\section*{The equal-weight rule at a first-order transition}

\subsection*{Conventions and premises}

A system fills a cube of side $L$ and volume $V=L^d$, $d\ge 2$, with periodic boundaries. An extensive quantity $X$, of density $x=X/V$, is coupled to a field $h$:
\begin{equation}\label{eq:Z}
Z(h)=\sum_\Gamma p_0(\Gamma)\,e^{hX(\Gamma)} .
\end{equation}
The sum, or integral, runs over the configurations $\Gamma$, and the weights $p_0\ge0$ do not depend on $h$. With $\beta=1/(k_BT)$, the \emph{thermal reading} has $X=E$, the energy, and $h=-\beta$; then $V^{-1}\ln Z$ tends to $-\beta f$, where $f$ is the free energy per volume. The \emph{chemical reading} has $X=N$, the particle number, and $h=\beta\mu$ at fixed $T$; then $V^{-1}\ln Z$ tends to $\beta p$, where $p$ is the pressure. Primes denote derivatives with respect to $h$.

\textbf{(P1) Two branches.} Phases $i=1,2$ have branches $g_i(h)$, equal to $-\beta f_i$ or $\beta p_i$, which are independent of $L$, have four continuous derivatives and cross at the coexistence field $h_t$. Phase $i$ consists of $q_i$ copies related by a symmetry that preserves $X$. We write
\begin{equation}\label{eq:defs}
\begin{gathered}
t=h-h_t,\qquad G=g_2-g_1,\qquad \lambda=\ln(q_1/q_2),\\
x_i=g_i'(h_t),\qquad \chi_i=g_i''(h_t)>0,\\
\Delta x=x_2-x_1>0,\qquad \Delta\chi=\chi_2-\chi_1 .
\end{gathered}
\end{equation}

\textbf{(P2) Three classes.} The configurations fall into three classes that do not depend on $h$: phase 1, phase 2 and a mixed remainder. In a window $|t|\le 2a/L$ their contributions to $Z=Z_1+Z_2+Z_m$ obey
\begin{equation}\label{eq:premise}
\begin{gathered}
Z_i=q_i\,e^{Vg_i(h)}(1+r_i),\qquad |r_i|\le\varepsilon,\\
0\le Z_m\le\varepsilon\,(Z_1+Z_2),\qquad \varepsilon=A\,e^{-L/\ell},
\end{gathered}
\end{equation}
with positive constants $a$, $A$ and $\ell$. The first three derivatives of $r_i$ and of $Z_m/(Z_1+Z_2)$ are bounded by $\varepsilon$ times a power of $V$.

\textbf{(P3) Peak shape.} This premise is used for peak heights. Within phase $i$ the probability density of $x$ has a peak at $g_i'(h)+O(1/V)$, of width proportional to $V^{-1/2}$ and of the Gaussian height $\sqrt{V/(2\pi g_i'')}\,[1+O(1/V)]$. The other classes add an exponentially small amount there. For discrete $X$ the density means the envelope of the histogram.

The \emph{peak weights} are defined by a cut at $x_c=(x_1+x_2)/2$: $W_1$ is the probability of $x\le x_c$, and $W_2=1-W_1$.

\subsection*{Statement}

Under these premises the following holds for large $L$. The partition function is $Z=\sum_i q_ie^{Vg_i}\,[1+O(\varepsilon)]$. The field $h_W$ at which the weights stand in the ratio of the degeneracies locates coexistence with an exponentially small error:
\begin{equation}\label{eq:rule}
\frac{W_1(h_W)}{W_2(h_W)}=\frac{q_1}{q_2}
\quad\Longrightarrow\quad
|h_W-h_t|\le\frac{2\eta}{V\Delta x},
\end{equation}
where $\eta=O(e^{-bL})$ for some $b>0$.

In the thermal reading, let $q$ copies of a low-energy phase coexist with one high-energy phase at the temperature $T_t$, and let $\Delta e>0$ be the jump of the energy per volume. The specific heat, taken per volume, has a maximum whose height and position are
\begin{equation}\label{eq:heat}
c_{\max}=\frac{L^d(\Delta e)^2}{4k_BT_t^2}+O(1),\qquad
\beta_{\max}-\beta_t=-\frac{\ln q}{L^d\,\Delta e}+O(L^{-2d}).
\end{equation}

The two peaks of the density of $x$ have equal heights at the field $h_H$, where
\begin{equation}\label{eq:height}
h_H-h_t=\frac{\Lambda}{L^d\,\Delta x}+O(L^{-2d}),\qquad
\Lambda=\ln\frac{q_1}{q_2}+\frac12\ln\frac{\chi_2}{\chi_1}.
\end{equation}

Problem 1 derives the form of $Z_i$ from a cluster expansion. Problems 2 to 6 prove \eqref{eq:rule}, \eqref{eq:heat} and \eqref{eq:height}. Problem 7 adds the sampling error, and Problem 8 applies the results to a model of carbon dioxide.

\subsection*{Problem 1. One phase in a periodic box}

Take a cubic lattice of unit spacing. Let the partition function $Y$ of one copy of a phase have the expansion $\ln Y=\sum_C\varphi(C)$, a sum over connected sets $C$ of $|C|$ sites. Suppose that $\varphi$ is translation invariant and that, for $|C|<L$, it has the same value in the periodic box as on the infinite lattice. Suppose also that in both geometries the sum of $|\varphi(C)|$ over the sets that contain a given site and have $|C|\ge L$ is at most $Be^{-L/\ell_0}$. Show that $Z_i$ has the form stated in \eqref{eq:premise}.

\paragraph{Solution.} Share each term equally among the sites of its set. All $V$ sites of the periodic box are equivalent, so
\begin{equation}\label{eq:cluster}
\ln Y=V\sum_{C\ni 0}\frac{\varphi(C)}{|C|}.
\end{equation}
Define $g$ as the sum on the right, without the factor $V$, taken on the infinite lattice. A connected set of fewer than $L$ sites cannot wind around the box. These sets therefore correspond one to one in the two geometries, and they cancel in $\ln Y-Vg$. The larger sets contribute at most $Be^{-L/\ell_0}$ per site in each geometry, which gives
\begin{equation}\label{eq:torus}
|\ln Y-Vg|\le 2BV e^{-L/\ell_0}.
\end{equation}
For any $\ell>\ell_0$ the power of $L$ is absorbed by the exponential, and $Y=e^{Vg}(1+r)$ with $|r|\le Ae^{-L/\ell}$ for a suitable $A$. The $q_i$ copies contribute equally, so $Z_i=q_iY$. Thus $\ln Z_i$ has no surface term, and its constant term is $\ln q_i$.

\subsection*{Problem 2. From phases to peak weights}

A histogram of $x$ sorts configurations by the cut, whereas (P2) sorts them by class. Show that for $|VG|\le1$ and large $L$
\begin{equation}\label{eq:ratio}
\ln\frac{W_2}{W_1}=-\lambda+VG(h)+\theta(h),\qquad |\theta|\le\eta,
\end{equation}
and find an exponentially small bound $\eta$.

\paragraph{Solution.} Take $L$ so large that $\varepsilon<1$ and that, throughout the window,
\begin{equation}\label{eq:large}
|g_i'(h)-x_i|\le\frac{\Delta x}{4},\qquad \frac{2}{V\Delta x}\le\frac aL .
\end{equation}
Then $G'\ge\Delta x/2$, and the range $|VG|\le1$ lies inside $|t|\le a/L$. With $s=a/L$, both $h+s$ and $h-s$ are in the window.

The indicator of the event $x>x_c$ is at most $e^{s(X-Vx_c)}$. Averaging this inequality within phase 1 gives the Chernoff bound
\begin{equation}\label{eq:chernoff}
\mathrm{Prob}_1(x>x_c)\le e^{-sVx_c}\,\frac{Z_1(h+s)}{Z_1(h)} .
\end{equation}
By \eqref{eq:large}, $g_1(h+s)-g_1(h)\le s(x_1+\Delta x/4)$, and $x_c=x_1+\Delta x/2$. The probability is therefore at most
\begin{equation}\label{eq:tau}
\tau=\omega\exp\Bigl(-\tfrac14\,a\,\Delta x\,L^{d-1}\Bigr),\qquad
\omega=\frac{1+\varepsilon}{1-\varepsilon}.
\end{equation}
The same argument with $-s$ in place of $s$ bounds the probability of $x\le x_c$ within phase 2 by the same $\tau$. We take $L$ large enough that $\tau<1$.

For $|VG|\le1$, neither $Z_1/Z_2$ nor $Z_2/Z_1$ exceeds $K=\omega\,e^{1+|\lambda|}$. Each side of the cut loses at most the fraction $\tau$ of its own phase. It gains at most the fraction $\tau$ of the other phase and the whole of $Z_m$. Hence
\begin{equation}\label{eq:sandwich}
1-\tau\le\frac{ZW_i}{Z_i}\le1+K\tau+(1+K)\varepsilon .
\end{equation}
Divide the expression for $i=2$ by that for $i=1$ and insert \eqref{eq:premise}, whose factors $1+r_i$ change the quotient by at most a factor $\omega$. The logarithm is \eqref{eq:ratio} with
\begin{equation}\label{eq:eta}
\eta=\ln\frac{\omega\,[\,1+K\tau+(1+K)\varepsilon\,]}{1-\tau}.
\end{equation}
To first order in the small quantities, $\eta=(3+K)\varepsilon+(1+K)\tau$. Since $d\ge2$, both $\varepsilon$ and $\tau$ fall at least exponentially in $L$, and so does $\eta$.

\subsection*{Problem 3. The equal-weight point}

Show that for $\eta<1$ the condition $W_1/W_2=q_1/q_2$ has one solution, and prove \eqref{eq:rule}. Find the error made by imposing $W_1=W_2$ when the degeneracies differ.

\paragraph{Solution.} Differentiating \eqref{eq:Z} on each side of the cut gives
\begin{equation}\label{eq:slope}
\frac{d}{dh}\ln\frac{W_2}{W_1}=\langle X\rangle_{x>x_c}-\langle X\rangle_{x\le x_c}>0,
\end{equation}
where the brackets are conditional means. The ratio of weights is thus continuous and strictly increasing, so there is at most one solution. By \eqref{eq:ratio} the condition reads $VG+\theta=0$. Its left side is negative at $VG=-1$ and positive at $VG=1$, so a solution $h_W$ lies between these points, and there $|VG|\le\eta$. Since $G(h_t)=0$ and $G'\ge\Delta x/2$,
\begin{equation}\label{eq:proof}
\tfrac12V\Delta x\,|h_W-h_t|\le|VG(h_W)|\le\eta ,
\end{equation}
which is \eqref{eq:rule}.

If the bound 1 on $|VG|$ in Problem 2 is replaced by any other constant, $K$ changes by a constant factor and $\eta$ stays exponentially small. The condition $W_1=W_2$ then gives $VG=\lambda$ up to exponentially small terms. With $G=\Delta x\,t+O(t^2)$ this means $t=\lambda/(V\Delta x)+O(V^{-2})$. Omitting the degeneracies turns the exponentially small error into one of order $L^{-d}$.

\subsection*{Problem 4. The maximum of the variance}

Find the position and height of the maximum, within the window, of
\begin{equation}\label{eq:chidef}
\chi_L=\frac{\langle X^2\rangle-\langle X\rangle^2}{V}=\frac{(\ln Z)''}{V}.
\end{equation}

\paragraph{Solution.} By (P2), $\ln Z$ and its first three derivatives differ from those of $\ln\sum_iq_ie^{Vg_i}$ by exponentially small terms, which the power-law remainders below absorb. The two terms of this sum have the shares
\begin{equation}\label{eq:shares}
w_2=\frac{1}{1+e^{-y}},\qquad w_1=1-w_2,\qquad y=-\lambda+VG .
\end{equation}
They obey $w_2'=VG'w_1w_2$, $w_2-w_1=\tanh(y/2)$ and $w_1w_2=1/[4\cosh^2(y/2)]$. The mean density is $\langle x\rangle=w_1g_1'+w_2g_2'$, and its derivative is
\begin{equation}\label{eq:chi}
\chi_L=w_1g_1''+w_2g_2''+\frac{V\,G'^2}{4\cosh^2(y/2)} .
\end{equation}
The first two terms are the fluctuations within the phases and stay bounded. The last term comes from the choice between the phases. It is of order $V$ at $y=0$ and decays exponentially in $|y|$. The maximum therefore lies at bounded $y$, where $t=O(1/V)$. A further derivative gives
\begin{equation}\label{eq:chiprime}
\chi_L'=w_1g_1'''+w_2g_2'''
+Vw_1w_2\,G'\Bigl[3G''-VG'^2\tanh\frac y2\Bigr].
\end{equation}
Set this to zero and divide by $V^2w_1w_2G'^3$. The third derivatives then contribute $O(V^{-2})$, while $G'=\Delta x+O(1/V)$ and $G''=\Delta\chi+O(1/V)$. Consequently
\begin{equation}\label{eq:ystar}
y=\frac{6\,\Delta\chi}{V(\Delta x)^2}+O(V^{-2}).
\end{equation}
On the other hand, $y=-\lambda+V(\Delta x\,t+\Delta\chi\,t^2/2)+O(V^{-2})$. The first approximation is $t=\lambda/(V\Delta x)$. Inserting it in the quadratic term gives the position $h_\chi$ of the maximum:
\begin{equation}\label{eq:hchi}
h_\chi-h_t=\frac{\lambda}{V\Delta x}
+\frac{(6-\lambda^2/2)\,\Delta\chi}{V^2(\Delta x)^3}+O(V^{-3}).
\end{equation}
At this field $w_i=1/2+O(1/V)$, $\cosh^2(y/2)=1+O(V^{-2})$ and $G'^2=(\Delta x)^2+2\lambda\Delta\chi/V+O(V^{-2})$. Equation \eqref{eq:chi} becomes
\begin{equation}\label{eq:chimax}
\chi_{\max}=\frac{V(\Delta x)^2}{4}+\frac{\chi_1+\chi_2}{2}
+\frac{\lambda\,\Delta\chi}{2}+O(1/V).
\end{equation}
For equal degeneracies the shift of order $L^{-d}$ vanishes, and the leading term of \eqref{eq:hchi} is $6\Delta\chi/[V^2(\Delta x)^3]$.

\subsection*{Problem 5. The specific-heat peak}

In the thermal reading put $q_1=q$, $q_2=1$ and $\Delta x=\Delta e$. Prove \eqref{eq:heat}, and decide on which side of $T_t$ the peak lies.

\paragraph{Solution.} Since $h=-\beta$, we have $dh/dT=k_B\beta^2$, and the specific heat is
\begin{equation}\label{eq:c}
c_L=\frac1V\frac{d\langle E\rangle}{dT}=k_B\beta^2\chi_L .
\end{equation}
It is stationary where $\chi_L'=2\chi_L/\beta$. The right side is of order $V$, while the coefficient of $\tanh(y/2)$ in \eqref{eq:chiprime} is of order $V^2$. The maximum therefore still has $y=O(1/V)$, so that $t=\ln q/(V\Delta e)+O(V^{-2})$. Because $t=-(\beta-\beta_t)$, this is the shift in \eqref{eq:heat}, including its minus sign. At the maximum $\beta^2=\beta_t^2+O(1/V)$ and $\chi_L=V(\Delta e)^2/4+O(1)$, and their product with $k_B$ is the stated height. In terms of temperature,
\begin{equation}\label{eq:Tmax}
T_{\max}-T_t=\frac{k_BT_t^2\ln q}{V\Delta e}+O(V^{-2}).
\end{equation}
For $q>1$ the peak lies above $T_t$: at coexistence the low-energy copies together carry $q$ times the weight of the high-energy phase, and the system has to be heated to make the two shares equal.

\subsection*{Problem 6. The equal-height point}

Prove \eqref{eq:height}. Then find how the equal-height point and the equal-weight point change when the histogram is recorded in a variable $\psi(x)$, where $\psi$ is smooth and has a positive derivative.

\paragraph{Solution.} By (P3) the peaks of the full density have the heights $H_i=w_i\sqrt{V/(2\pi g_i'')}\,[1+O(1/V)]$. For $t=O(1/V)$ we may replace $g_i''$ by $\chi_i$ with an error of the same order. With $w_2/w_1=e^y$,
\begin{equation}\label{eq:Hratio}
\ln\frac{H_2}{H_1}=-\lambda+V\Delta x\,t-\frac12\ln\frac{\chi_2}{\chi_1}+O(1/V).
\end{equation}
Setting this to zero gives \eqref{eq:height}. A broader peak needs more weight to reach the same height. The shift of order $L^{-d}$ therefore persists for $q_1=q_2$ whenever $\chi_1\ne\chi_2$.

The density of $\psi$ is that of $x$ divided by $d\psi/dx$. The peaks have widths of order $V^{-1/2}$, so each height is divided by the value of $d\psi/dx$ at $x_i$, up to a factor $1+O(1/V)$. In \eqref{eq:height} the constant $\Lambda$ is then replaced by
\begin{equation}\label{eq:psi}
\Lambda_\psi=\Lambda+\ln\frac{(d\psi/dx)_{x_2}}{(d\psi/dx)_{x_1}} .
\end{equation}
For positive $x$ and $\psi=\ln x$ this is $\Lambda-\ln(x_2/x_1)$. The weights are probabilities of events, and the event $x\le x_c$ is the event $\psi\le\psi(x_c)$. The equal-weight point is therefore the same in both variables.

\subsection*{Problem 7. Sampling error}

A simulation at $h_W$ supplies $M$ independent configurations. The histogram at a neighbouring field $h$ is obtained by giving each configuration the weight $e^{(h-h_W)X}$, as \eqref{eq:Z} prescribes. Find the standard deviation $\sigma_h$ of the estimated equal-weight point to leading order in $1/M$ and $1/V$, and compare it with the equal-height shift.

\paragraph{Solution.} The number of configurations above the cut is binomial, so the estimate of $W_2$ has the variance $W_1W_2/M$. The derivative of $\ln[W_2/(1-W_2)]$ with respect to $W_2$ is $1/(W_1W_2)$. To leading order the estimate of $\ln(W_2/W_1)$ thus has the variance $1/(MW_1W_2)$. By \eqref{eq:ratio}, an error in this logarithm moves the root by that error divided by $-V\Delta x$. With $W_i=q_i/(q_1+q_2)$,
\begin{equation}\label{eq:sigma}
\sigma_h=\frac{q_1+q_2}{V\Delta x\,\sqrt{Mq_1q_2}} .
\end{equation}
This has the same dependence on volume as \eqref{eq:height}. For $\Lambda\ne0$ the leading equal-height shift exceeds $\sigma_h$ in magnitude once $M$ exceeds
\begin{equation}\label{eq:Mstar}
M_*=\frac{(q_1+q_2)^2}{q_1q_2\,\Lambda^2},
\end{equation}
a number that does not depend on $L$.

\subsection*{Problem 8. Liquid and vapour of a carbon dioxide model}

A model fluid stands for CO$_2$ at $T=260$~K, with the molecular mass $m=44$~amu and $d=3$. All numerical results below belong to this model. Its vapour (v) and liquid (l) are single phases, so both degeneracies are 1. The assumed coexisting mass densities are $\rho_v=65$~kg\,m$^{-3}$ and $\rho_l=1000$~kg\,m$^{-3}$. The assumed isothermal compressibilities are $\kappa_v=0.6$~MPa$^{-1}$ and $\kappa_l=0.006$~MPa$^{-1}$. The assumed molar potential energies are $u_v=-1$~kJ\,mol$^{-1}$ and $u_l=-12$~kJ\,mol$^{-1}$.

The fluid is sampled in the grand canonical ensemble, with weights $z^Ne^{-\beta U}/N!$, where $U$ is the potential energy and $z$ the activity. At fixed $T$, $\ln z$ differs from $\beta\mu$ by a constant. Assume (P1) to (P3) in the chemical reading, with branches quadratic in $t$ and the assumed constants $A=1$, $\ell=0.5$~nm and $a=0.1$~nm.

(a) A run with $L=5$~nm at the chemical potential $\mu_0$ gives the liquid peak the weight $W_2=0.7$, a made-up reading taken as free of sampling error. Locate coexistence.

(b) For $L=5$~nm and $L=10$~nm, compare the equal-height point, the maximum of the variance and the equal-weight point, and give the sampling error for $M=10000$.

(c) Assume (P1) and (P2) also for changes of temperature at fixed $z$, and find the specific-heat peak.

\paragraph{Solution.} In the chemical reading the vapour is phase 1, the liquid is phase 2, and $x_i$ is the number density $n_i=\rho_i/m$. The Gibbs--Duhem relation $dp=n\,d\mu$ at fixed $T$ and the definition $\kappa=n^{-1}\partial n/\partial p$ give $\partial n/\partial h=k_BTn^2\kappa$. The model is therefore
\begin{equation}\label{eq:model}
g_i=g_i(h_t)+n_it+\tfrac12\chi_it^2,\qquad \chi_i=k_BTn_i^2\kappa_i .
\end{equation}
The densities are $n_v=0.890$~nm$^{-3}$ and $n_l=13.7$~nm$^{-3}$, with the difference $\Delta n=12.8$~nm$^{-3}$. The curvatures are $\chi_v=1.70$~nm$^{-3}$ and $\chi_l=4.03$~nm$^{-3}$. An offset $t$ corresponds to the offset $RT\,t$ of the molar chemical potential, where $R$ is the gas constant. Both box sizes satisfy \eqref{eq:large}, and \eqref{eq:eta} gives $\eta=0.00151$ for the smaller box and $\eta=1.18 \times 10^{-8}$ for the larger.

(a) The reading gives $D=\ln(W_2/W_1)=0.847$. Since $|D|+\eta<1$, the run lies in the range of \eqref{eq:ratio}. Solving $V(\Delta n\,t+\Delta\chi\,t^2/2)=D$ for the root in the window gives
\begin{equation}\label{eq:t0}
t_0=\frac{2D}{V\Delta n+\sqrt{(V\Delta n)^2+2\,\Delta\chi\,VD}}=5.30 \times 10^{-4}.
\end{equation}
Coexistence lies $1.14$~J\,mol$^{-1}$ below $\mu_0$. The omitted term $\theta$ changes $t_0$ by at most $2\eta/(V\Delta n)$, which corresponds to $0.0041$~J\,mol$^{-1}$.

(b) Here $\lambda=0$ and $\Lambda=\tfrac12\ln(\chi_l/\chi_v)=0.431$. At coexistence the weights are equal, yet by \eqref{eq:Hratio} the vapour peak is higher than the liquid peak by the factor $\sqrt{\chi_l/\chi_v}=1.54$ to leading order. Making the heights equal gives the liquid the share $1/(1+e^{-\Lambda})=0.606$. The pressure of the liquid branch then exceeds that of the vapour branch by $k_BTG=k_BT\Lambda/V$, which is $12.4$~kPa in the smaller box. For a histogram of $\ln n$, \eqref{eq:psi} gives $\Lambda_\psi=-2.30$, so the equal-height shift changes sign.

The table lists offsets of the molar chemical potential from coexistence in J\,mol$^{-1}$. The first three rows are the leading terms of the equations cited, the fourth is a bound on the magnitude, and the fifth is a standard deviation.

\begin{center}
\begin{tabular}{lcc}
\hline
Criterion & $L=5$~nm & $L=10$~nm\\
\hline
Equal heights in $n$, \eqref{eq:height} & $0.582$ & $0.0728$\\
Equal heights in $\ln n$, \eqref{eq:psi} & $-3.11$ & $-0.389$\\
Maximum of the variance, \eqref{eq:hchi} & $9.23 \times 10^{-4}$ & $1.44 \times 10^{-5}$\\
Equal weights, \eqref{eq:rule} & $0.0041$ & $4.0 \times 10^{-9}$\\
Sampling error, \eqref{eq:sigma} & $0.0270$ & $0.00338$\\
\hline
\end{tabular}
\end{center}

Doubling $L$ divides the equal-height offsets by $8$ and the offset of the variance maximum by $64$. It divides the equal-weight bound by $1.0 \times 10^{6}$. That bound lies above the offset of the variance maximum in the smaller box and below it in the larger one. In both boxes it is smaller than the sampling error, whereas the equal-height offset in $n$ is $21.5$ times the sampling error. By \eqref{eq:Mstar}, this offset exceeds the sampling error once the number of independent configurations is above $M_*=21.6$.

The box side $L$ varies continuously in the figure, which shows the magnitudes of the five tabulated quantities on logarithmic axes, at $T=260$~K and $M=10000$. The two equal-height offsets and the sampling error fall as $L^{-3}$ and form parallel lines, so at fixed $M$ a larger box does not bring these offsets below the sampling error. The offset of the variance maximum falls as $L^{-6}$, while the equal-weight bound falls exponentially and drops below all the others as the box grows.

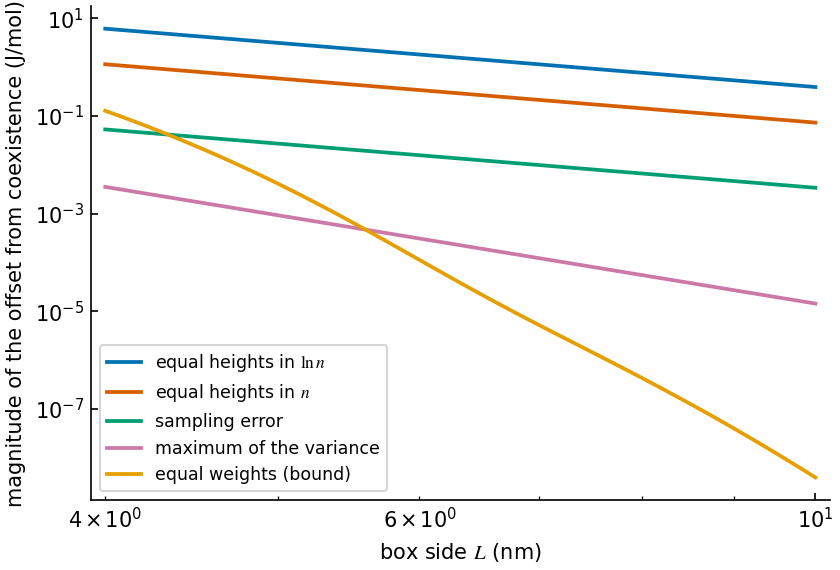

(c) At fixed $z$ the weights have the form \eqref{eq:Z} with $X=U$ and $h=-\beta$, so Problem 5 applies to the configurational specific heat $V^{-1}(\partial\langle U\rangle/\partial T)_{z,V}$. The liquid is now the low-energy phase. With the Avogadro constant $N_A$, the jump of the energy per volume is
\begin{equation}\label{eq:de}
\Delta e=\frac{n_vu_v-n_lu_l}{N_A}=271\ \mathrm{J\,cm^{-3}} .
\end{equation}
Fix $z$ at its coexistence value for $T_t=260$~K. The leading term of \eqref{eq:heat} gives the peak height $2.46$~kJ\,cm$^{-3}$\,K$^{-1}$ for $L=5$~nm and $19.7$~kJ\,cm$^{-3}$\,K$^{-1}$ for $L=10$~nm, in proportion to the volume. Because $q=1$, the term in $\ln q$ in \eqref{eq:Tmax} vanishes, and the peak lies within $O(L^{-6})$ of the coexistence temperature.